\section{Oxygen exposure after opening a valve: limits and scaling}

\subsection{Exposure in a linear network}

Consider well-mixed chambers of volumes $V_i$ at one temperature $T$. Oxygen flows in the free-molecular regime, with conductances $C_{ij}=C_{ji}\ge0$ ($C_{ii}=0$) and pumping speeds $S_i\ge0$ that are independent of pressure and time. The valves open instantaneously at $t=0$ and stay open. The open network is connected and has at least one pump. Let $p_i$ be the oxygen partial pressure in excess of the steady value that constant sources maintain in the \emph{open} network. With $V=\mathrm{diag}(V_i)$, the gas balance is
\begin{equation}
V\frac{d\mathbf p}{dt}=-G\mathbf p,\qquad
G_{ij}=\delta_{ij}\Big(S_i+\sum_k C_{ik}\Big)-C_{ij}.
\label{eq:balance}
\end{equation}
The form $\mathbf p^{\mathsf T}G\mathbf p=\sum_iS_ip_i^2+\sum_{i<j}C_{ij}(p_i-p_j)^2$ is positive definite, so $G$ is invertible and $\mathbf p$ decays to zero. Define the exposure $E_i=\int_0^\infty p_i\,dt$. Integrating Eq.~\eqref{eq:balance} gives $G\mathbf E=V\mathbf p(0)$. For an initial excess $\Delta P_j$ in chamber $j$ and none elsewhere,
\begin{equation}
E_i=(G^{-1})_{ij}\,V_j\,\Delta P_j .
\label{eq:exposure}
\end{equation}
Neither the other volumes nor the shape of the transient enters. A further store of oxygen, such as reversible wall adsorption, adds a time derivative to the left side of Eq.~\eqref{eq:balance}. It drops out of the integral if its excess content vanishes both at $t=0$ and as $t\to\infty$.

\subsection{Three-chamber chain and dimensional analysis}

Let an oxidation module (1) connect through a conductance $C_a$ to a transfer chamber (2), which connects through $C_b$ to a metal deposition module (3). All three are pumped, and there are no steady sources. Module 1 initially holds the gas quantity $Q=V_1\Delta P$. Then
\begin{equation}
G=\begin{pmatrix}S_1+C_a&-C_a&0\\-C_a&S_2+C_a+C_b&-C_b\\0&-C_b&S_3+C_b\end{pmatrix}.
\end{equation}
With $a=C_a/(C_a+S_1)$ and $b=C_b/(C_b+S_3)$, the determinant is $\det G=(C_a+S_1)(C_b+S_3)(S_2+aS_1+bS_3)$, and
\begin{equation}
E_3=\frac{QC_aC_b}{\det G}=\frac{Q\,ab}{S_2+aS_1+bS_3}.
\label{eq:chain}
\end{equation}

The nine parameters ($\Delta P$, three volumes, three speeds, two conductances) involve three dimensions: pressure, volume and time. By the Buckingham theorem $f=S_3E_3/Q$ depends on at most six ratios. Equation~\eqref{eq:exposure} removes $V_2/V_1$ and $V_3/V_1$, leaving four ratios of speeds and conductances. Summing the rows of $G\mathbf E=V\mathbf p(0)$ gives $\sum_iS_iE_i=Q$, so $f$ is the fraction of the released oxygen that is removed in module 3. The exposure is proportional to $Q$, and multiplying all speeds and conductances by a common factor divides it by that factor.

\subsection{Limits of the conductances and speeds}

Write $x\parallel y=xy/(x+y)$ for a series combination, and set $U_a=S_2+bS_3$ and $U_b=S_2+aS_1$. These are the effective speeds acting on chamber 2 with valve $a$ or valve $b$, respectively, left out. Equation~\eqref{eq:chain} becomes
\begin{equation}
E_3=\frac{Q\,bC_a}{C_aS_1+U_a(C_a+S_1)}=\frac{Q\,aC_b}{C_bS_3+U_b(C_b+S_3)}.
\label{eq:forms}
\end{equation}
Vary one parameter $X$ with the other four fixed. Collecting its terms in Eq.~\eqref{eq:chain} or \eqref{eq:forms} gives
\begin{equation}
E_3=\frac{E_{\rm sat}}{1+z},\qquad
z=\begin{cases}X^*/X&\text{for a conductance,}\\ X/X^*&\text{for a speed,}\end{cases}
\label{eq:single}
\end{equation}
where the crossover $X^*$ and the saturation value $E_{\rm sat}$ are independent of $X$:
\begin{equation}
\begin{array}{c|cc}
X&X^*&E_{\rm sat}/Q\\ \hline
C_a&S_1\parallel U_a&b/(S_1+U_a)\\
C_b&S_3\parallel U_b&a/(S_3+U_b)\\
S_1&C_a\parallel U_a&b/U_a\\
S_2&aS_1+bS_3&ab/(aS_1+bS_3)\\
S_3&C_b\parallel U_b&a/U_b
\end{array}
\end{equation}
The two regimes follow from the geometric series:
\begin{equation}
E_3=\begin{cases}E_{\rm sat}\,[1-z+O(z^2)],&z\ll1,\\[2pt]
(E_{\rm sat}/z)\,[1-z^{-1}+O(z^{-2})],&z\gg1.\end{cases}
\label{eq:regimes}
\end{equation}
A wide valve or a weak pump thus saturates the exposure. A narrow valve makes it proportional to the conductance, and a strong pump makes it inversely proportional to the speed. The leading asymptotes meet at $z=1$, where $E_3=E_{\rm sat}/2$. The local exponent $n_X=\partial\ln E_3/\partial\ln X$ is $+z/(1+z)$ for a conductance and $-z/(1+z)$ for a speed. By Euler's theorem on homogeneous functions the five exponents sum to $-1$.

When both conductances are small compared with the speeds, expanding Eq.~\eqref{eq:chain} gives
\begin{equation}
E_3=\frac{QC_aC_b}{S_1S_2S_3}\left[1-\frac{C_a}{S_1\parallel S_2}-\frac{C_b}{S_2\parallel S_3}+\dots\right].
\end{equation}
When both are large, $a\simeq1-S_1/C_a$ and $b\simeq1-S_3/C_b$. With $S_t=S_1+S_2+S_3$,
\begin{equation}
E_3=\frac{Q}{S_t}\left[1-\frac{S_1(S_2+S_3)}{C_aS_t}-\frac{S_3(S_1+S_2)}{C_bS_t}+\dots\right],
\end{equation}
whose leading term is the exposure of a single chamber served by all three pumps. The two leading terms cross where $\sqrt{C_aC_b}$ equals $C_\times=\sqrt{S_1S_2S_3/S_t}$.

\subsection{Limits of the volumes and the opening time}

The Laplace transform of Eq.~\eqref{eq:balance}, with variable $u$, gives
\begin{equation}
\hat p_3(u)=\frac{QC_aC_b}{\det(G+uV)}=\frac{E_3}{\prod_{k=1}^3(1+u\tau_k)}.
\label{eq:laplace}
\end{equation}
The times $\tau_1>\tau_2>\tau_3$ are the eigenvalues of $G^{-1}V$. They are distinct because $V^{-1/2}GV^{-1/2}$ is symmetric and tridiagonal with nonzero off-diagonal elements. The mean exposure time $\bar t=E_3^{-1}\int_0^\infty t\,p_3\,dt$ equals $-d\ln\hat p_3/du$ at $u=0$. Since the cofactors give $(G^{-1})_{kk}=1/(S_k+S_k^*)$,
\begin{equation}
\bar t=\sum_k\tau_k=\sum_k\frac{V_k}{S_k+S_k^*}.
\end{equation}
Each volume therefore has a crossover
\begin{equation}
V_k^*=(S_k+S_k^*)\sum_{l\ne k}\frac{V_l}{S_l+S_l^*}.
\end{equation}
For $V_k\ll V_k^*$ the other two chambers set $\bar t$, with relative correction $V_k/V_k^*$. For $V_k\gg V_k^*$, $\bar t$ grows in proportion to $V_k$, with relative correction $V_k^*/V_k$. At fixed $Q$ the pulse lengthens while its area stays constant.

Now let both valves close at $t=t_v$, which breaks the premise of constant $G$. The oxygen left in module 3 then decays with the time constant $\theta=V_3/S_3$, so the total exposure is $E_3^{\rm c}=\int_0^{t_v}p_3\,dt+\theta p_3(t_v)$. Partial fractions of Eq.~\eqref{eq:laplace} give $p_3=E_3\sum_k(w_k/\tau_k)e^{-t/\tau_k}$ before closure, where $w_k=\tau_k^2/\prod_{l\ne k}(\tau_k-\tau_l)$ and $\sum_kw_k=1$. Hence
\begin{equation}
\frac{E_3^{\rm c}}{E_3}=1-\sum_kw_k\Big(1-\frac{\theta}{\tau_k}\Big)e^{-t_v/\tau_k}.
\label{eq:closed}
\end{equation}
For large $t_v$ and $\theta\ne\tau_1$ the term $k=1$ is the leading correction. Because $w_1>0$, the limit $E_3$ is approached from below if $\theta<\tau_1$ and from above if $\theta>\tau_1$.

For small $t_v$, use the balance of module 3, $S_3E_3^{\rm c}=C_b\int_0^{t_v}(p_2-p_3)\,dt$. To second order in $t$, Eq.~\eqref{eq:balance} gives $p_2-p_3=(C_a\Delta P/V_2)(t-\kappa t^2/2)$, with $\kappa=G_{11}/V_1+G_{22}/V_2+C_b/V_3$. Thus
\begin{equation}
E_3^{\rm c}=\frac{C_aC_b\,\Delta P\,t_v^2}{2V_2S_3}\left[1-\frac{\kappa t_v}{3}+O(t_v^2)\right].
\end{equation}
In this regime the exposure falls inversely with the transfer volume. The leading term reaches $E_3$ at the crossover $t_\times=\sqrt{2V_1V_2S_3/\det G}$.

\subsection{Limits of the sticking probability}

Let module 3 contain a metal film of area $A$ that binds incident O$_2$ irreversibly with constant probability $\gamma$. For a Maxwellian gas of molecular mass $m$, the mean speed is $\bar v=\sqrt{8k_BT/\pi m}$ and the incident flux is $p_3\bar v/4k_BT$. The film then acts as a pump in parallel with the module's own pump of speed $S_p$, so that $S_3=S_p+\gamma\sigma$ with $\sigma=A\bar v/4$. With the valves left open, it takes up $N=\gamma\bar vE_3/4k_BT$ molecules per unit area. Equation~\eqref{eq:single} for $X=S_3$ gives
\begin{equation}
N=\frac{N_\infty}{1+\gamma^*/\gamma},\qquad
\gamma^*=\frac{S_p+S_3^*}{\sigma},\qquad
N_\infty=\frac{Q}{Ak_BT}\,\frac{aC_b}{C_b+U_b}.
\end{equation}
The expansions of Eq.~\eqref{eq:regimes} apply with $z=\gamma^*/\gamma$. Uptake is proportional to $\gamma$ for $\gamma\ll\gamma^*$ and saturates at the supply limit $N_\infty$ for $\gamma\gg\gamma^*$. Since $\gamma\le1$, the second regime requires $\gamma^*\ll1$.

\subsection{Numbers for a model system}

Take $T=300$~K, $m=32$~amu and $\Delta P=0.01$~Pa. The following are assumed parameters of the model: volumes $V_1=0.04$, $V_2=0.1$ and $V_3=0.06$~m$^3$; speeds $S_1=0.2$, $S_2=0.5$ and $S_p=0.5$~m$^3$/s; conductances $C_a=0.5$ and $C_b=0.4$~m$^3$/s; and a film with $A=0.07$~m$^2$ and $\gamma=0.02$.

These give $S_3=0.656$~m$^3$/s and $E_3=1.21 \times 10^{-4}$~Pa\,s, and module 3 removes $19.9$\% of the released oxygen. The single-parameter crossovers are
\begin{equation}
\begin{array}{c|ccc}
X&X^*\ (\mathrm{m^3/s})&z&n_X\\ \hline
C_a&0.158&0.316&0.240\\
C_b&0.325&0.812&0.448\\
S_1&0.300&0.667&-0.400\\
S_2&0.391&1.28&-0.561\\
S_3&0.247&2.66&-0.727
\end{array}
\end{equation}
Both valves lie on the saturated side, $z<1$, and $S_3$ has the exponent of largest magnitude. The joint crossover is $C_\times=0.220$~m$^3$/s, below $\sqrt{C_aC_b}=0.447$~m$^3$/s.

The full exposure of Eq.~\eqref{eq:chain} is compared in the figure with its leading terms, $QC_aC_b/(S_1S_2S_3)$ for narrow valves and $Q/S_t$ for wide ones, as both conductances are scaled together at fixed $C_a/C_b=1.25$ and with the model values of $Q$ and the speeds. The two terms meet at the corner $\sqrt{C_aC_b}=C_\times$, while the full result stays below them and bends gradually from quadratic growth to the plateau $Q/S_t=2.95 \times 10^{-4}$~Pa\,s. The model system lies within this broad transition, at 41\% of the plateau.

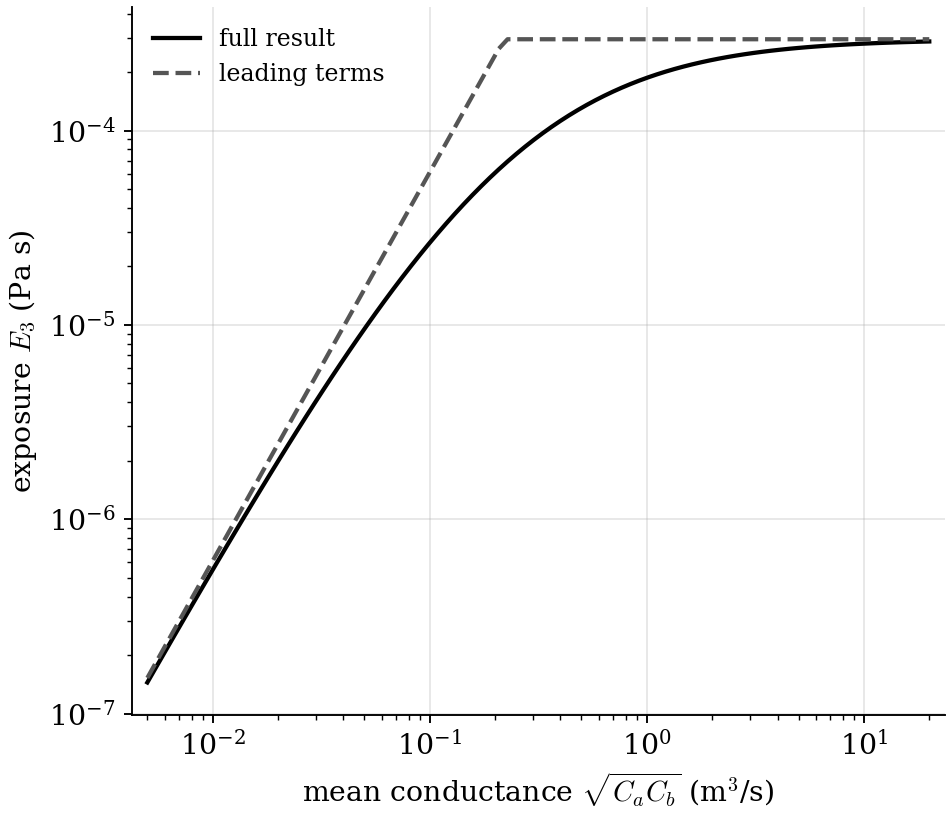

The relaxation times are $0.162$, $0.0569$ and $0.0394$~s, so $\bar t=0.259$~s, and $V_3^*=0.173$~m$^3$. Tripling $V_2$ and reducing $V_3$ to one fifth changes $\bar t$ to $0.430$~s and leaves $E_3$ unchanged.

For closing valves, $t_\times=0.0892$~s, and Eq.~\eqref{eq:closed} reaches one half at $t_v=0.122$~s. Here $\theta=0.0915$~s is less than $\tau_1$, so late closure lowers the exposure: closing after $1$~s saves $0.19$\% of $E_3$.

With the valves left open, the film takes up $N=6.53 \times 10^{12}$ molecules per cm$^2$, against a supply limit $N_\infty=3.78 \times 10^{13}$~cm$^{-2}$. The crossover $\gamma^*=0.0958$ exceeds the assumed $\gamma$, which places the model film on the sticking-limited side.